# What summing over final sublevels hides

An atom's excited level can be described by multipoles: rank 0 is the total population, rank 1 orientation, rank 2 alignment. For $J=2$ they continue to rank 4. Here a model state, $(\sqrt3|2,2\rangle+|2,0\rangle)/2$ in an isolated level, emits dipole light along $z$ to a level with $J_f=1$. The signal $B$ is 1 for isotropic, unpolarized emission.

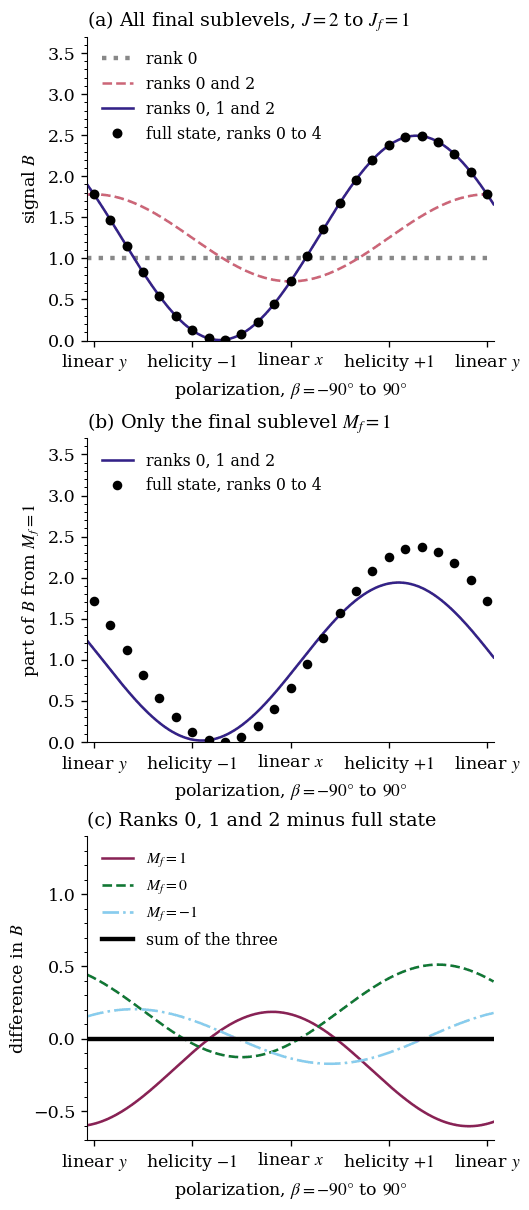

Three stacked panels share a horizontal polarization axis: linear $y$, helicity $-1$, linear $x$, helicity $+1$, linear $y$ again.

**Panel (a)** builds the total signal. Rank 0 is a flat grey dotted line. Adding rank 2 gives a salmon dashed curve, symmetric about its minimum at linear $x$. Adding rank 1 gives a dark blue wave that meets the salmon curve at every linear polarization. At helicities $+1$ and $-1$ it reads about 2.4 and 0.1; half the difference, roughly 1.15, is the size of the orientation term. Black points for the full state lie on this wave.

**Panel (b)** keeps only light that leaves the atom in $M_f=1$. Now the points leave the blue curve: they peak near 2.4, the curve near 1.9.

**Panel (c)** plots curve minus points for each final sublevel: dark red for $M_f=1$, green dashed for $M_f=0$, light blue dash-dotted for $M_f=-1$. Their black sum is flat at zero. At the right-hand linear $y$, red is near $-0.6$ and green near $+0.4$; light blue supplies the rest.

**What it means.** Two dipole factors carry at most rank 2, so the summed light misses ranks 3 and 4. Selecting one $M_f$ adds a direction of its own and lets them in.

The green curve says more. Light along $z$ changes $M$ by one unit, and the full state has no $M=\pm1$ population, so its $M_f=0$ signal is zero. Green is therefore the truncated signal itself. Where it dips below the black line, it predicts a negative emission rate: ranks 0 to 2 suffice for the total light, but alone they are not a possible state of this atom.